APPENDIX: GLIDE SELECTION RULE AND AN INVERSE PROBLEM FOR RUTILE TiO₂(011)

1. Geometry and conventions

Rutile TiO₂ (space group P4₂/mnm) has the glide operation (X, Y, Z) → (½ − X, ½ + Y, Z − ½) in fractional coordinates. It leaves Y + Z unchanged, so it is also a symmetry of a bulk-terminated (011) surface, which is assumed here. Its translation is half the surface lattice vector b − c, whose length is

L = √(a² + c²).

The compiled lattice constants a = 4.59308 Å and c = 2.95889 Å (Burdett 1987) give L = 5.464 Å.

Let x be measured from the glide plane along [100], y along b − c, and z along the outward normal. The glide operator G is defined by

(Gψ)(x, y, z) = ψ(−x, y + L/2, z).

Spin–orbit coupling is left out, the vector potential A is uniform, and emission lies in the glide plane. The parallel momentum of the photoelectron is then K along y. It is written K = k + 2πn/L, with n an integer and −π/L < k ≤ π/L.

2. Selection rule

Since G² is the translation by L, a Bloch state with k along y and no x component has the glide eigenvalue

g_i = η exp(ikL/2), η = ±1.

The final state is the scattering state whose outgoing wave is the detected one. That wave is independent of x, so G multiplies it by exp(iKL/2). The Hamiltonian and the boundary condition are invariant under G, hence the whole final state has

g_f = exp(iKL/2) = (−1)ⁿ exp(ikL/2).

G leaves p_y and p_z unchanged and reverses p_x. Let s = +1 for A in the glide plane and s = −1 for A normal to it. As G is unitary, the matrix element M = ⟨f|A·p|i⟩ obeys

M = s g_f* g_i M = s η (−1)ⁿ M.

It vanishes unless η = s(−1)ⁿ. At fixed s, a band of given η is therefore allowed only in alternate zones, and changing s exchanges the two sets of zones.

3. Model band

The model valence band is assumed to come from orthonormal orbitals φ_j, one per half period, with φ_j = Gφ_{j+1}. They have energy E₀ and a real coupling t between neighbours, and there is no dispersion along z. The states Σ_j exp(iqjL/2) φ_j have glide eigenvalue exp(iqL/2) and energy

E(q) = E₀ + 2t cos(qL/2).

The selection rule requires exp(iqL/2) = s exp(iKL/2). The emitted band is therefore

E_s(K) = E₀ + 2st cos(KL/2).

Its period in K is 4π/L, twice the reciprocal lattice period.

4. Readings

All readings below were made up for this exercise and rounded as data are.

Polarisation. The light travels in the glide plane, and A makes an angle α = χ + δ with that plane. Here χ is the dial setting and δ an unknown offset with |δ| < π/4. The weaker-energy peak at normal emission, meaning the one of lower kinetic energy, gave these counts in equal exposures:

χ = +π/4: N₊ = 5410
χ = −π/4: N₋ = 4620
χ = 0: N₀ = 18

The counts are taken as independent, Poisson distributed and free of background.

Energies. After correction of the dial by the inferred δ, the kinetic energies in vacuum at photon energy hν = 60 eV were:

A in plane, θ = 0: ε₁ = 50.40 eV
A in plane, θ = 16°: ε₂ = 49.64 eV
A normal to plane, θ = 0: ε₃ = 49.62 eV

Here θ is the emission angle from the surface normal. The independent standard errors are σ = 0.02 eV for each energy and σ_θ = 0.3° for each angle. The peaks are taken as resolved. The readings N₀ and ε₃ are kept out of the fits and serve as checks, apart from the use of N₀ to identify η.

5. Inferring the polarisation offset

At normal emission n = 0. A peak with η = +1 has intensity proportional to cos²α, and one with η = −1 has intensity proportional to sin²α. For η = +1 the expected N₀ would exceed half the expected N₊ + N₋, because |δ| < π/4. The reading is far below that half, so η = −1 is assigned. With B the peak's count at α = π/2,

N± = B sin²(δ ± π/4) = (B/2)(1 ± sin 2δ).

The sum and the normalised difference give

B = N₊ + N₋,
δ = ½ arcsin[(N₊ − N₋)/(N₊ + N₋)].

To first order, with Poisson variances N₊ and N₋,

σ_δ² = (∂δ/∂N₊)² N₊ + (∂δ/∂N₋)² N₋ = 1/[4(N₊ + N₋)].

The result is δ = 2.26° ± 0.29°.

The predicted count at χ = 0 is

P₀ = B sin²δ = ½(√N₊ − √N₋)².

Its propagated variance is P₀ itself. The Poisson variance of the separate reading N₀ is also P₀ in the model, so N₀ − P₀ has standard error √(2P₀). The prediction is 15.6, and the difference 2.4 is within the standard error 5.6.

6. Inferring the band parameters

Energies E are measured from the vacuum level, so E = ε − hν. Let m be the free-electron mass. For the second reading

K = √(2mε₂) sin θ/ħ = 0.995 Å⁻¹.

This lies between π/L = 0.575 Å⁻¹ and 3π/L, hence n = 1. With φ = KL/2, the two in-plane readings obey

ε₁ − hν = E₀ + 2t,
ε₂ − hν = E₀ + 2t cos φ.

Subtraction and 1 − cos φ = 2 sin²(φ/2) give

t = (ε₁ − ε₂)/[4 sin²(φ/2)],
E₀ = ε₁ − hν − 2t.

For the errors, ∂φ/∂θ = φ cot θ and ∂φ/∂ε₂ = φ/(2ε₂), while ∂t/∂φ = −t cot(φ/2) at fixed energies. The complete first derivatives of t are therefore

T₁ = ∂t/∂ε₁ = 1/[4 sin²(φ/2)],
T₂ = ∂t/∂ε₂ = −T₁ − t cot(φ/2) φ/(2ε₂),
T_θ = ∂t/∂θ = −t cot(φ/2) φ cot θ.

An angular error at θ = 0 does not enter at first order, because the cosine is stationary there. Hence

σ_t² = (T₁² + T₂²)σ² + T_θ²σ_θ²,

with σ_θ in radians. A quantity ε₁ − rt, with r a constant, has variance

V(r) = [(1 − rT₁)² + r²T₂²]σ² + r²T_θ²σ_θ².

This includes the correlation between ε₁ and t. The error of E₀ is √V(2), with hν and L held fixed.

The inferred parameters are

t = 0.199 ± 0.008 eV,
E₀ = -10.00 ± 0.01 eV.

The angular part of σ_t is 0.0021 eV, less than the energy part, 0.0074 eV.

7. Check with the other polarisation

For A normal to the plane at θ = 0, the model predicts

ε₃ = hν + E₀ − 2t = ε₁ − 4t = 49.60 eV,

with error √V(4) = 0.023 eV. The reading differs from it by 0.015 eV, within the combined standard error √[V(4) + σ²] = 0.030 eV.

If the factor (−1)ⁿ were omitted, the second reading would be assigned to the η = +1 band at k = K − 2π/L. As cos(kL/2) = −cos φ, the coupling would become

t′ = (ε₁ − ε₂)/[4 cos²(φ/2)] = 4.30 eV.

The predicted ε₃ would then be ε₁ − 4t′ = 33.2 eV. Agreement with the reading would require D = 0, where

D = ε₁ − ε₂ − (ε₁ − ε₃) cos²(φ/2).

With u = (ε₁ − ε₃)(φ/2) sin φ, the first-order variance of D is

σ_D² = [sin⁴(φ/2) + (1 − u/(2ε₂))² + cos⁴(φ/2)]σ² + u² cot²θ σ_θ².

The readings give D = 0.73 ± 0.03 eV. This differs from zero by more than five standard errors, so the omission is excluded within this model. With the alternation kept, t is positive: at k = 0 the upper state has η = +1 and the lower has η = −1, in agreement with the label found from the counts.

The plot below shows the emitted band E_s(K) for A in the glide plane (s = +1) and normal to it (s = −1), with E₀ = -10.00 eV and t = 0.199 eV held fixed, together with the three energy readings. The curves cross at the zone boundary K = π/L, so the polarisation that selects the upper state in the first zone selects the lower one in the next. The two in-plane readings fix the s = +1 curve, and the reading kept out of the fit lies close to the s = −1 curve at K = 0.

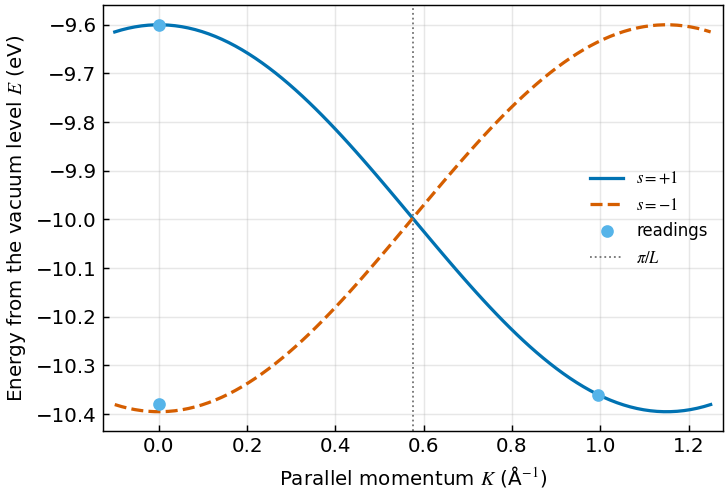

